# Radiation admittance of a uniform interdigital transducer: inferring the model from readings

## Problem

A uniform interdigital transducer has $N$ = 20 electrode pairs of period $\lambda$ = 4400 nm. The table gives its admittance $Y=G+jB$ at five frequencies. The readings are made for the exercise and stand for a transducer on 128° LiNbO₃ near 900 MHz. No property of that crystal is used, and every inferred value belongs to the model.

| $k$ | $f_k$ (MHz) | $G_k$ (mS) | $B_k$ (mS) |
|---|---|---|---|
| 1 | 860 | 0.12 | 15.57 |
| 2 | 880 | 6.17 | 19.84 |
| 3 | 900 | 14.55 | 12.13 |
| 4 | 920 | 8.43 | 2.04 |
| 5 | 940 | 0.42 | 4.88 |

Each of the ten readings carries an independent Gaussian error of standard deviation $\sigma$ = 0.05 mS, rounding included. The frequencies, $N$ and $\lambda$ are taken as free of error.

1. Derive the admittance without internal reflections, and show that the radiation susceptance is the Hilbert transform of the radiation conductance.
2. From $G_2$, $G_4$ and $B_3$, find the centre frequency $f_0$, the peak conductance $G_0$, the static capacitance $C_T$ and the coupling factor $K^2$.
3. Carry the errors of these three readings through to the results.
4. Test the Hilbert relation with $B_2$ and $B_4$.
5. Refine the parameters with all ten readings.
6. Find the effect of a common gain error and of a stray capacitance.

## Solution

### 1. The forward model

**Premises.** Amplitudes are root-mean-square values with time dependence $e^{j\omega t}$, where $\omega=2\pi f$. The transducer occupies $0\le x\le L=N\lambda$ and carries a voltage $V$. One surface wave of constant velocity $v=\lambda f_0$ propagates without loss or reflection, the electrodes have no resistance, and no wave arrives from outside. A capacitance $C_T$ lies in parallel with the acoustic branch.

The two waves are $R(x)e^{-2\pi jx/\lambda}$ and $S(x)e^{2\pi jx/\lambda}$, normalised so that $|R|^2$ and $|S|^2$ are the powers travelling to the right and to the left. For $|f-f_0|\ll f_0$ the model drives each envelope by the spatial harmonic of the electrode pattern that is synchronous with it, with a real constant strength $\alpha$:

$$\frac{dR}{dx}=-j\delta R+j\alpha V,\qquad \frac{dS}{dx}=j\delta S-j\alpha V,\qquad \delta=\frac{2\pi(f-f_0)}{v}.$$

The acoustic current per unit length, $i(x)$, is taken to be linear in the local $R$ and $S$. Conservation of power requires

$$\mathrm{Re}(V^*i)=\frac{d}{dx}\left(|R|^2-|S|^2\right)=\mathrm{Re}\left[-2j\alpha V^*(R+S)\right]$$

for arbitrary amplitudes, so $i=-2j\alpha(R+S)$.

**Admittance.** With $R(0)=S(L)=0$,

$$R=j\alpha V\int_0^x e^{-j\delta(x-x')}dx',\qquad S=j\alpha V\int_x^L e^{-j\delta(x'-x)}dx'.$$

Integrating $i$ over the transducer and dividing by $V$ gives the radiation admittance

$$Y_a=2\alpha^2\int_0^L\!\!\int_0^L e^{-j\delta|x-x'|}\,dx\,dx'.$$

Pairs of points at separation $uL$ have the weight $2L^2(1-u)\,du$. Therefore

$$Y_a=2G_0\int_0^1(1-u)\,e^{-2jXu}\,du,\qquad G_0=2\alpha^2L^2,\qquad X=\frac{\delta L}{2}=N\pi\frac{f-f_0}{f_0}.\tag{1}$$

Integration by parts yields $Y_a=G_a+jB_a$ with

$$\boxed{G_a=G_0\,g(X),\quad g=\frac{\sin^2X}{X^2};\qquad B_a=G_0\,b(X),\quad b=\frac{\sin 2X-2X}{2X^2}.}\tag{2}$$

The terminal admittance has $G=G_a$ and $B=B_a+\omega C_T$. Near the centre $b\simeq-2X/3$, so the acoustic branch is capacitive below $f_0$ and inductive above it.

The coupling factor is defined here by

$$K^2=\frac{G_0}{8Nf_0C_T}.\tag{3}$$

Since $G_0\propto N^2$, this quantity is independent of $N$ when $C_T\propto N$.

**Causality.** The phase $2Xu$ in (1) equals $2\pi(f-f_0)t$, where $t=uL/v$ is the travel time between two points. Equation (1) is thus a superposition of responses with delays $t\ge0$. Let $X$ run over the whole real line. For $u>0$, the shift $X'=X+s$ and the integral $\int_{-\infty}^{\infty}\sin(2us)\,ds/s=\pi$ give

$$\frac1\pi\,\mathrm P\!\int_{-\infty}^{\infty}\frac{\cos 2uX'}{X'-X}\,dX'=-\sin 2uX,$$

where P denotes the principal value. The transform turns the real part of each $e^{-2jXu}$ into its imaginary part; a negative delay would reverse the sign. Superposition with the weight $2G_0(1-u)$ gives

$$B_a(X)=\frac1\pi\,\mathrm P\!\int_{-\infty}^{\infty}\frac{G_a(X')}{X'-X}\,dX'.\tag{4}$$

Hence $B_a$ brings no new parameter. The term $j\omega C_T$ has no real part and is not fixed by (4). The unknowns are $G_0$, $f_0$ and $C_T$.

### 2. Inversion from three readings

A subscript $k$ marks a value at $f_k$, and a prime on $g$ or $b$ a derivative with respect to $X$. The derivatives needed are

$$g'=2g\left(\cot X-\frac1X\right),\qquad b'=-2g-\frac{2b}{X},\qquad \frac{\partial X_k}{\partial f_0}=-\kappa_k,\quad \kappa_k=\frac{N\pi f_k}{f_0^2}.$$

**Centre frequency.** The ratio of two conductances eliminates $G_0$:

$$\frac{G_4}{G_2}=\frac{g(X_4)}{g(X_2)}.\tag{5}$$

We seek $f_0$ between $f_2$ and $f_4$, which bracket the largest conductance reading. There $X_2<0<X_4$, and both are bounded in magnitude by $N\pi(f_4-f_2)/f_2$ = 2.86, which is less than $\pi$. Define

$$s_k=\frac{\partial\ln g(X_k)}{\partial f_0}=2\kappa_k\left(\frac1{X_k}-\cot X_k\right).$$

For $0<|X|<\pi$ the bracket has the sign of $X$, so $s_2<0<s_4$. The right side of (5) therefore rises monotonically with $f_0$, and the interval contains at most one root. The read ratio 1.366 gives

$f_0$ = 902.08 MHz, with $X_2$ = -1.5377, $X_3$ = -0.1446 and $X_4$ = 1.2484.

**Peak conductance.** With $g_2$ = 0.4225, we find $G_0=G_2/g_2$ = 14.60 mS.

**Capacitance.** At $f_3$ the radiation susceptance is $G_0b_3$ = 1.402 mS. Subtracting it gives

$C_T=(B_3-G_0b_3)/\omega_3$ = 1.897 pF.

Equation (3) then gives $K^2$ = 5.33 %.

The subtraction matters because $f_3$ lies below $f_0$. The quotient $B_3/\omega_3$ = 2.145 pF would overstate $C_T$ by 13 %.

### 3. Propagation of the errors

Errors are carried to first order. Write $\varepsilon_k=\Delta G_k/G_k$. Differentiating $\ln G_k=\ln G_0+\ln g(X_k)$ gives

$$\varepsilon_k=\frac{\Delta G_0}{G_0}+s_k\,\Delta f_0,\qquad k=2,4.$$

The solution of this pair is

$$\Delta f_0=\frac{\varepsilon_4-\varepsilon_2}{s_4-s_2},\qquad \frac{\Delta G_0}{G_0}=\frac{s_4\varepsilon_2-s_2\varepsilon_4}{s_4-s_2}.\tag{6}$$

Here $s_2$ = -0.0839 MHz⁻¹ and $s_4$ = 0.0663 MHz⁻¹. Because their signs are opposite, the relative error of $G_0$ is a weighted mean of $\varepsilon_2$ and $\varepsilon_4$, while $f_0$ responds to their difference.

Differentiating $B_3=G_0b_3+\omega_3C_T$ and equation (3) gives

$$\omega_3\,\Delta C_T=\Delta B_3-b_3\,\Delta G_0+G_0\kappa_3b_3'\,\Delta f_0,\tag{7}$$

$$\frac{\Delta K^2}{K^2}=\frac{\Delta G_0}{G_0}-\frac{\Delta f_0}{f_0}-\frac{\Delta C_T}{C_T}.\tag{8}$$

The errors of $G_0$, $f_0$ and $C_T$ share common sources, so each reading is followed separately through (6)–(8). The three independent contributions are then added in quadrature.

| Source | $\Delta f_0$ (MHz) | $\Delta G_0$ (mS) | $\Delta C_T$ (pF) | $\Delta K^2/K^2$ (%) |
|---|---|---|---|---|
| $G_2$ raised by $\sigma$ | -0.054 | 0.052 | 0.0055 | 0.07 |
| $G_4$ raised by $\sigma$ | 0.039 | 0.048 | -0.0055 | 0.62 |
| $B_3$ raised by $\sigma$ | 0 | 0 | 0.0088 | -0.47 |
| Standard uncertainty | 0.067 | 0.071 | 0.0118 | 0.78 |

For both conductance readings the last term of (7) is larger in magnitude than the term in $\Delta G_0$. A conductance error thus reaches $C_T$ mainly by displacing $f_0$ along the slope of $B_a$. In $K^2$ the resulting changes of $G_0$ and $C_T$ partly cancel for $G_2$ and add for $G_4$.

### 4. Test of the Hilbert relation

With $\rho=f_2/f_4$, the combination $D=B_2-\rho B_4$ contains no capacitance. The model predicts

$$D=G_0(b_2-\rho b_4),$$

and the right side is fixed by the two conductances of part 2. Its error is

$$\Delta D=(b_2-\rho b_4)\,\Delta G_0-G_0(\kappa_2b_2'-\rho\kappa_4b_4')\,\Delta f_0.$$

Inserting the first two rows of the error table and adding in quadrature gives the prediction $D$ = (17.79 ± 0.09) mS.

The susceptance readings give $D$ = (17.89 ± 0.07) mS, where the uncertainty is $\sigma\sqrt{1+\rho^2}$. The two values rest on different readings, so their difference, 0.10 mS, has the standard uncertainty 0.11 mS. They agree within this uncertainty. A model without $B_a$ would predict $D=0$, and the opposite sign in (4) would predict -17.79 mS. The readings reject both.

### 5. All ten readings

Let $p=(G_0,f_0,C_T)^{\mathsf T}$, and let $r$ be the column of the ten residuals, each a reading minus its model value. For equal, independent Gaussian errors the most likely $p$ minimises $\chi^2=r^{\mathsf T}r/\sigma^2$. The Jacobian $J$ of the model values has the rows

$$\frac{\partial G_k}{\partial p}=\left(g_k,\;-G_0\kappa_kg_k',\;0\right),\qquad \frac{\partial B_k}{\partial p}=\left(b_k,\;-G_0\kappa_kb_k',\;\omega_k\right).$$

In the linearised model a step $\Delta p$ changes the residuals to $r-J\Delta p$. Minimising their squared length gives

$$\Delta p=(J^{\mathsf T}J)^{-1}J^{\mathsf T}r.\tag{9}$$

We apply (9) twice, starting from part 2. A third step would move each parameter by less than a hundredth of its standard uncertainty.

The same linear map carries a data error $\Delta d$ into $p$. Since $\langle\Delta d\,\Delta d^{\mathsf T}\rangle$ is $\sigma^2$ times the unit matrix, the covariance of the parameters is

$$\Sigma=(J^{\mathsf T}J)^{-1}J^{\mathsf T}\,\sigma^2\,J(J^{\mathsf T}J)^{-1}=\sigma^2(J^{\mathsf T}J)^{-1}.$$

The standard uncertainties are the square roots of its diagonal elements. By (8), the relative uncertainty of $K^2$ is $\sqrt{w^{\mathsf T}\Sigma w}$ with $w=(1/G_0,\,-1/f_0,\,-1/C_T)^{\mathsf T}$.

| Parameter of the model | Value | Standard uncertainty |
|---|---|---|
| $f_0$ (MHz) | 902.034 | 0.045 |
| $G_0$ (mS) | 14.630 | 0.031 |
| $C_T$ (pF) | 1.9008 | 0.0040 |
| $K^2$ (%) | 5.333 | 0.016 |
| $v=\lambda f_0$ (m/s) | 3968.9 | 0.2 |

The uncertainties of $f_0$, $G_0$, $C_T$ and $K^2$ are all smaller than in part 3. The fitted model divides the readings as follows, with all entries in mS.

| $k$ | $G_a$ | $B_a$ | $\omega C_T$ | Residual of $G$ | Residual of $B$ |
|---|---|---|---|---|---|
| 1 | 0.08 | 5.35 | 10.27 | 0.043 | -0.051 |
| 2 | 6.20 | 9.31 | 10.51 | -0.033 | 0.021 |
| 3 | 14.53 | 1.38 | 10.75 | 0.017 | 0.005 |
| 4 | 8.42 | -8.91 | 10.99 | 0.009 | -0.041 |
| 5 | 0.48 | -6.41 | 11.23 | -0.056 | 0.063 |

The minimum is $\chi^2$ = 6.1. Ten readings and three parameters leave 7 degrees of freedom, for which $\chi^2$ has mean 7 and standard deviation $\sqrt{14}$. The minimum lies within one standard deviation of the mean, so the readings are consistent with the reflection-free model at the stated $\sigma$.

The susceptance $B$ crosses the line $\omega C_T$ at $f_0$, just where the conductance $G$ peaks, and its offset from that line is $B_a$, capacitive below $f_0$ and inductive above. The curves follow from (2) with the fitted values $f_0$ = 902.03 MHz, $G_0$ = 14.63 mS and $C_T$ = 1.901 pF for $N$ = 20. These three parameters reproduce all ten readings, drawn as points, with residuals too small to see on this scale.

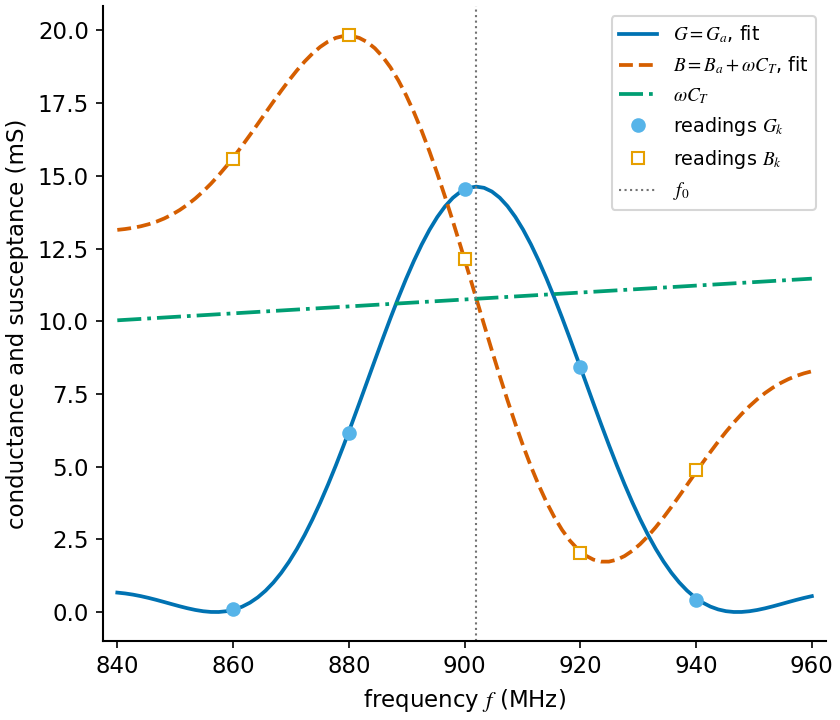

### 6. Errors common to all readings

**Gain error.** Suppose that every reading is multiplied by the same real factor $1+\eta>0$. The model is linear in $G_0$ and $C_T$ at fixed $f_0$, so the best fit multiplies both by $1+\eta$ and leaves $f_0$ unchanged. By (3), the factor cancels in $K^2$.

**Stray capacitance.** A capacitance $C_p$ in parallel adds $\omega_kC_p$ to each $B_k$. This change is proportional to the third column of $J$, so the fit absorbs it without any change in $G_0$, $f_0$ or the residuals. It returns $C_{\rm fit}=C_T+C_p$, and the transducer's own coupling factor is

$$K^2=K^2_{\rm fit}\,\frac{C_{\rm fit}}{C_{\rm fit}-C_p}.$$

If the readings contain an assumed $C_p$ = 0.05 pF, the coupling factor of the model becomes 5.48 %. The shift is 9.1 times the standard uncertainty of part 5, while $\chi^2$ stays the same. The values of $f_0$ and $G_0$ therefore hold for any $C_p$, and the values of $C_T$ and $K^2$ in part 5 hold under the premise $C_p=0$.